# Margin comments on the thermal stress of a ribbon with axial temperature curvature

> **Result.** A thin, flat, elastic ribbon occupies $-c\le y\le c$, has free edges and carries a temperature $T(x)$ that varies slowly along its axis $x$. To leading order its axial stress far from the ends is
> $$\sigma_{xx}=\frac{E\alpha T''}{6}\,(c^2-3y^2).$$
> With constant $\alpha$, a linear profile gives no stress.

**The question.** A silicon ribbon passes through an afterheater designed for a linear temperature profile, but a small curvature remains. One condition is changed at a time. Which way does the stress move, and by how much?

**Conventions.** Tension is positive, $x$ points from the melt to the cold end, and a prime on $T$ means $d/dx$. The ribbon is stress-free at a uniform reference temperature, and $\theta$ is the temperature measured from that reference. The ribbon is in plane stress, stays flat and deforms elastically, with elastic constants independent of temperature. It carries no net axial force and no net in-plane bending moment. Write $\kappa=T''$ and $g=T'$ at the section considered.

**Starting case.** The half-width is $c=$ 50 mm, the gradient is $g=$ −20 K/cm and the residual curvature is $\kappa=$ 0.3 K/cm². The ribbon surface is (001) and its axis is [100]. The expansion coefficient of this model ribbon is assumed to be $\alpha=$ 4 ppm/K. The elastic constants are compiled values (Oses 2018, temperature not stated): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They are carried over to the hot model ribbon, so the stresses below are the model's. Along [100],
$$E_{100}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},$$
which is 130 GPa. The result then gives 0.650 MPa on the midline and −1.30 MPa at the edges.

## 1. Beside "$c^2-3y^2$": where the parabola comes from

Let $\kappa$ be constant, and try a state in which $\sigma_{xx}(y)$ is the one nonzero stress. For the chosen crystal axes the strains are
$$\varepsilon_{xx}=\alpha\theta+\frac{\sigma_{xx}}{E},\qquad \varepsilon_{yy}=\alpha\theta-\frac{\nu\sigma_{xx}}{E},\qquad \gamma_{xy}=0.$$
These strains belong to a continuous displacement if
$$\frac{\partial^2\varepsilon_{xx}}{\partial y^2}+\frac{\partial^2\varepsilon_{yy}}{\partial x^2}=\frac{\partial^2\gamma_{xy}}{\partial x\,\partial y}.$$
Since $\theta$ depends on $x$ alone and $\sigma_{xx}$ on $y$ alone, this becomes
$$\frac{1}{E}\frac{d^2\sigma_{xx}}{dy^2}+\alpha\kappa=0 .$$
Two integrations give $\sigma_{xx}=-E\alpha\kappa y^2/2+a_0+a_1y$. Zero bending moment requires $a_1=0$. Zero axial force requires $a_0=E\alpha\kappa c^2/6$, because the mean of $y^2$ over the width is $c^2/3$. The stated parabola follows.

The edges are free because $\sigma_{yy}$ and $\sigma_{xy}$ vanish everywhere. Poisson's ratio drops out because its term in $\varepsilon_{yy}$ does not depend on $x$.

The sign has a geometric reading. Thermal widening moves a point sideways by $\alpha\theta y$, apart from a part independent of $x$. The path of an off-axis fibre therefore has slope $\alpha T'y$. To keep the shear strain zero, the cross-section must tilt by the opposite angle, $\partial u/\partial y=-\alpha T'y$, where $u$ is the axial displacement. Where $T'$ increases along $x$, $\partial u/\partial y$ decreases along $x$ for $y>0$ and increases for $y<0$, which shortens the outer fibres relative to the midline. So positive $\kappa$ puts the edges in compression and the midline in tension.

**Change: the curvature reverses sign at the same magnitude.**

*Reasoning.* The change of the tilt along $x$ now lengthens the outer fibres relative to the midline, so the edges go into tension.

*Calculation.* The stress is proportional to $\kappa$. The edge stress becomes 1.30 MPa and the midline stress −0.650 MPa.

## 2. Beside "a linear profile gives no stress": what the gradient does instead

**Change: the gradient is doubled at fixed curvature, with constant $\alpha$.**

*Reasoning.* A uniform gradient makes the ribbon widen steadily along its length. The cross-sections can follow by curving, and each one curves by the same amount. Neighbouring sections therefore remain compatible without stress.

*Calculation.* For $\theta=\theta_0+gx$ take the displacements
$$u=\alpha\left[\theta_0x+\tfrac12g(x^2-y^2)\right],\qquad v=\alpha(\theta_0y+gxy).$$
Then $\partial u/\partial x=\partial v/\partial y=\alpha\theta$, and
$$\gamma_{xy}=\frac{\partial u}{\partial y}+\frac{\partial v}{\partial x}=-\alpha gy+\alpha gy=0.$$
The whole strain is free thermal strain, so the stress is zero for any $g$. By superposition, doubling $g$ leaves the stress of the starting case unchanged.

The shape does respond. Relative to the midline, the edges move along $x$ by $-\alpha gc^2/2$. This is 10000 nm in the starting case and 20000 nm after doubling. The sign is positive because $g$ is negative: the edges shift toward the cold end.

## 3. Beside "$\alpha$": when a linear temperature is not a linear strain

**Change: the expansion coefficient is allowed to rise with temperature.**

*Reasoning.* Compatibility responds to the curvature of the thermal strain, not to that of the temperature. If hotter material expands more per kelvin, a linear temperature profile produces a curved thermal strain. Reversing the gradient does not reverse this curvature, so the effect must be even in $g$. For positive $\kappa$ it adds to the existing stress.

*Calculation.* Let $\alpha(T)=d\varepsilon_{\rm th}/dT$ be the differential coefficient and let $\beta=d\alpha/dT$. The chain rule gives
$$\varepsilon_{\rm th}''=\alpha T''+\beta(T')^2 .$$
The factor $\alpha\kappa$ in the result is replaced by this expression, provided that it varies slowly along $x$. The equivalent curvature is
$$\kappa_{\rm eff}=\kappa+\frac{\beta g^2}{\alpha}.$$
Take an assumed $\beta=$ 0.001 ppm/K², with $\alpha$ keeping its starting value at the section considered. The added term is 0.100 K/cm², and the edge stress becomes −1.73 MPa, a factor of 1.33 relative to the starting case.

Doubling the gradient now matters. The added term is multiplied by four, and the edge stress becomes −3.03 MPa. The statement in comment 2 thus depends on its premise of constant $\alpha$.

The same formula shows how to correct the afterheater. At this section the leading stress vanishes for $\kappa=-\beta g^2/\alpha$, which is −0.100 K/cm². With positive $\beta$, the stress-free profile is slightly concave rather than linear.

## 4. Beside "half-width $c$": widening the ribbon

**Change: the half-width rises to 75 mm in the same axial temperature field.**

*Reasoning.* The mismatch between midline and edge comes from a cross-section tilt proportional to $y$. Integrating that tilt from the midline to the edge gives a quadratic dependence on width. The signs stay the same and the magnitudes rise faster than the width.

*Calculation.* At corresponding positions $y/c$, the stress is multiplied by the square of the width ratio, here 2.25. The edge stress becomes −2.93 MPa and the midline stress 1.46 MPa.

To keep the original stress at the new width, the residual curvature must fall by the same factor, to 0.133 K/cm². The tolerance on curvature therefore scales as $1/c^2$.

## 5. Beside "free-edged": slitting along the midline

**Change: the ribbon is slit along $y=0$ over its full length, ends included, while $T(x)$ is held fixed.**

*Reasoning.* Each half becomes a free ribbon of half-width $c/2$. Its new edge must be in compression for positive $\kappa$, although the same material was in tension before the cut. The stress on the old midline therefore changes sign.

*Calculation.* For the half $0\le y\le c$, measure distance from its own centre line:
$$\sigma_{xx}^{\rm half}=\frac{E\alpha\kappa}{6}\left[\frac{c^2}{4}-3\left(y-\frac c2\right)^2\right].$$
At the cut the stress changes from 0.650 MPa to −0.325 MPa. At the outer edge it changes from −1.30 MPa to the same −0.325 MPa.

There is a gap to fill here. Away from the ends, the midline carried no $\sigma_{yy}$ and no $\sigma_{xy}$, so cutting it there releases no local traction. What, then, changes the stress? Subtraction gives
$$\sigma_{xx}^{\rm half}-\sigma_{xx}=\frac{E\alpha\kappa c}{2}\left(y-\frac c2\right),$$
which is a pure bending stress. Before the cut, the half-ribbon carried the moment per unit thickness
$$\int_0^c\sigma_{xx}\left(y-\frac c2\right)dy=-\frac{E\alpha\kappa c^4}{24}.$$
In the uncut ribbon, the two halves balance these moments against each other through the end zones. Once the slit passes through the ends, each half must have zero moment by itself, and it bends until it does.

A slit confined to the region of constant $\kappa$, far from the ends, has the opposite outcome. Its faces are already free of traction in the uncut solution, so the stress does not change at all.

## 6. Beside "$E$": turning the crystal axis

**Change: the ribbon axis is [110] instead of [100], with the surface still (001).**

*Reasoning.* Cubic symmetry keeps the thermal expansion isotropic, so the imposed strain mismatch is unchanged. The stress follows the Young's modulus along the ribbon axis. The sign of the change is therefore the sign of $E_{110}-E_{100}$.

*Calculation.* The cubic compliances are
$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad S_{44}=\frac1{C_{44}}.$$
A unit tension along [110] has the components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\tfrac12$ in the cube axes. Projecting the resulting strain back on [110] gives
$$\frac1{E_{110}}=\frac{S_{11}+S_{12}}2+\frac{S_{44}}4 .$$
The modulus is 169 GPa, larger than $E_{100}$ by a factor of 1.30. The edge stress becomes −1.69 MPa. The derivation in comment 1 applies to both axes, because axial tension produces no in-plane shear strain in either orientation.

## 7. Beside "$T(x)$": cooling the edges

**Change: the afterheater adds a transverse temperature profile $By^2/2$.**

*Reasoning.* For positive $\kappa$ the edges are in compression. Cooling them makes them contract, which relieves that compression. Some negative $B$ should therefore remove the stress.

*Calculation.* The thermal strain now contributes $\alpha B$ to $\partial^2\varepsilon_{xx}/\partial y^2$ and $\alpha\kappa$ to $\partial^2\varepsilon_{yy}/\partial x^2$. The integration of comment 1 gives
$$\sigma_{xx}=\frac{E\alpha(\kappa+B)}{6}(c^2-3y^2).$$
The stress vanishes for $B=-\kappa$. The temperature then contains $\kappa(x^2-y^2)/2$, whose two-dimensional Laplacian is zero. The edges must be colder than the midline by $\kappa c^2/2$, which is 3.75 K.

If the edges are instead warmer by this amount, $B=\kappa$ and every stress doubles: the edge stress becomes −2.60 MPa. Half the required cooling leaves half the original stress.

## 8. Beside "varying slowly": curvature that alternates along the ribbon

**Change: the curvature is $T''=\kappa\cos kx$ instead of constant, with the same peak $\kappa$ and a wavelength $2\pi/k$ of 300 mm.** In this comment the ribbon is an isotropic model with constant $\alpha$ and the starting value of $E$.

*Reasoning.* Use an Airy function $f(y)\cos kx$, with $\sigma_{xx}=f''\cos kx$; primes on $f$ mean $d/dy$. For isotropic plane stress, compatibility and the free edges require
$$f''''-2k^2f''+k^4f=-E\alpha\kappa,\qquad f(\pm c)=f'(\pm c)=0.$$
This $f$ minimises
$$J[h]=\int_{-c}^{c}\left[\tfrac12h''^2+k^2h'^2+\tfrac12k^4h^2+E\alpha\kappa\,h\right]dy$$
among functions $h$ satisfying the same edge conditions. Multiplying the differential equation by $f$ and integrating by parts gives the minimum value $J[f]=\tfrac12E\alpha\kappa\int f\,dy$, which is negative for positive $\kappa$.

The terms containing $k$ are positive for every nonzero $h$, so they raise this minimum toward zero. At the peak section $x=0$, two integrations by parts give $\int y^2\sigma_{xx}\,dy=2\int f\,dy$. The contrast between edge and midline, measured by this second moment, must therefore be weaker than under constant curvature.

*Calculation.* With $q=kc$ the solution is
$$f=-\frac{E\alpha\kappa}{k^4}\left[1-\frac{(\sinh q+q\cosh q)\cosh ky-\sinh q\;ky\sinh ky}{q+\sinh q\cosh q}\right].$$
Two derivatives give the stresses at the peak section. Divided by their values for constant curvature, they are
$$r_{\rm edge}=\frac{3}{q^2}\,\frac{\sinh2q-2q}{\sinh2q+2q},\qquad r_{\rm mid}=\frac{6}{q^2}\,\frac{q\cosh q-\sinh q}{q+\sinh q\cosh q}.$$
For small $q$, the leading terms $\sinh2q-2q\to4q^3/3$ and $q\cosh q-\sinh q\to q^3/3$ make both ratios tend to 1. "Slowly" therefore means that $kc$ is small.

Here $q=$ 1.05, $r_{\rm edge}=$ 0.855 and $r_{\rm mid}=$ 0.766. The second moment falls to 0.803 of its constant-curvature value. The edge stress at the peak section is −1.11 MPa. Both stresses keep their signs, and the midline stress loses the larger fraction.

The midline curve lies below the edge curve throughout, and both fall from near 1 as $q$ grows. They show $r_{\rm mid}$ and $r_{\rm edge}$ at the peak section, which depend on half-width and wavelength only through $q=kc$. The vertical line marks $q=$ 1.05, for a half-width of 50 mm and a wavelength of 300 mm.

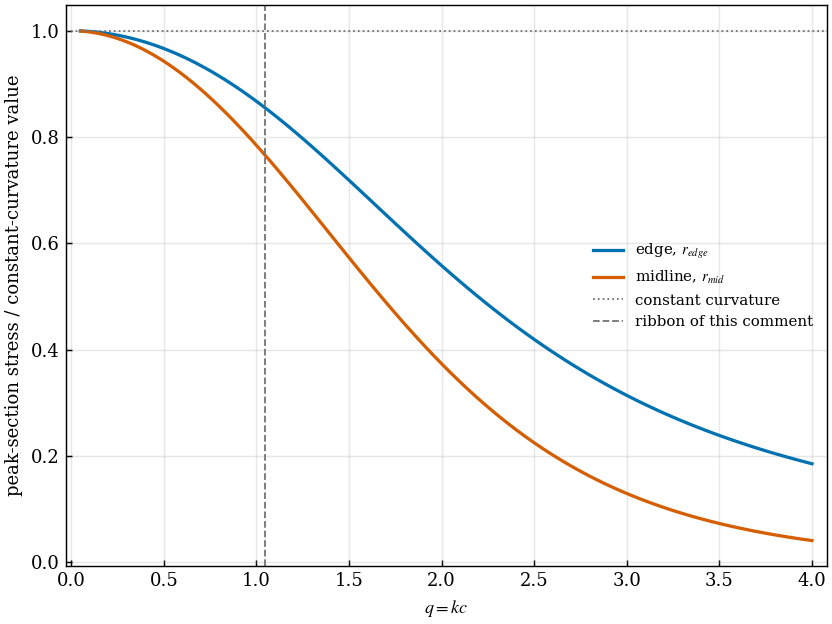

## 9. Beside the whole formula: the responses together

Each row changes the starting case in one respect, except that the last row also uses the isotropic model of comment 8. The factor multiplies the original outer-edge stress.

| Change | Factor | Outer-edge stress (MPa) |
|---|---:|---:|
| None | 1 | −1.30 |
| Curvature reversed | −1 | 1.30 |
| Gradient doubled, constant $\alpha$ | 1 | −1.30 |
| $\alpha$ rises with temperature | 1.33 | −1.73 |
| Half-width raised to 75 mm | 2.25 | −2.93 |
| Slit over the full length | 1/4 | −0.325 |
| Axis turned to [110] | 1.30 | −1.69 |
| Edges colder by 3.75 K | 0 | 0 |
| Alternating curvature, peak section | 0.855 | −1.11 |